# Two destinations for a vacancy electron

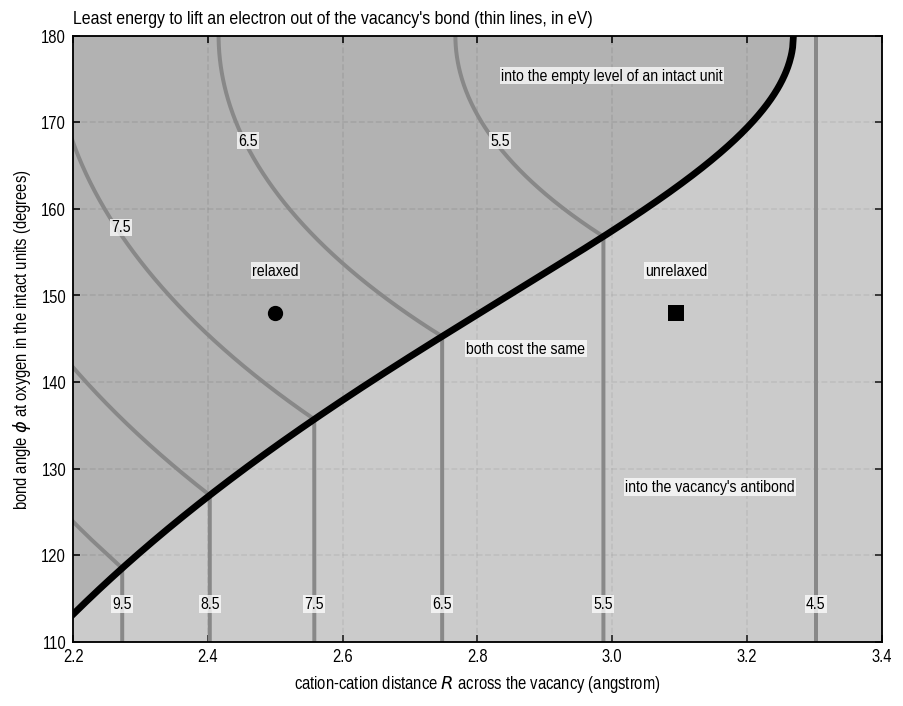

**Exercise**

In a tight-binding model of a tetrahedral oxide such as silica, two cation hybrids of energy $\varepsilon_h$ face each other across a neutral oxygen vacancy. They form a filled bond at $\varepsilon_h - V$ and an empty antibond at $\varepsilon_h + V$, with $V \propto 1/R^2$. An intact cation–oxygen–cation unit has its lowest empty level at $\varepsilon_h + \Delta(\phi)$. The map shows the cheaper of the two excitations from the bond.

1. Using only the map for numerical data, find how much more the dearer destination costs at each marker.
2. How much does each excitation energy change when the vacancy relaxes from the square to the circle?

**Solution**

The costs are $2V$ into the antibond and $V+\Delta$ into the intact unit. They differ by $V-\Delta$, so the thick line marks $V=\Delta$.

*Calibrate $V$.* On the vertical part of the 5.5 eV contour, $2V = 5.5$ eV at $R \approx 2.99$ Å. Hence $VR^2 \approx 2.75 \times 2.99^2 \approx 24.6$ eV Å².

*Find $\Delta$.* Both markers share one $\phi$. The horizontal line through them meets the thick line at $R \approx 2.81$ Å, so $\Delta \approx 24.6/2.81^2 \approx 3.12$ eV.

*Compare.*

| marker | $R$ (Å) | $V$ (eV) | $V-\Delta$ (eV) |
|---|---|---|---|
| circle | 2.50 | 3.94 | +0.8 |
| square | 3.10 | 2.56 | −0.6 |

The sign selects the destination, in agreement with the shading under each marker; the magnitude is the extra cost of the other one.

*Relax.* $V$ grows by about 1.4 eV. The intact-unit excitation rises by that amount, because only its starting level moves. The antibond excitation rises by 2.8 eV, because its two levels move apart. This factor of two carries the vacancy across the thick line.

The model omits coupling between units, which would broaden the intact units' empty level into a band and lower its edge. A lowering of more than about 0.6 eV, with the vacancy levels held fixed, would reverse the choice at the square but reinforce it at the circle.

Timing: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
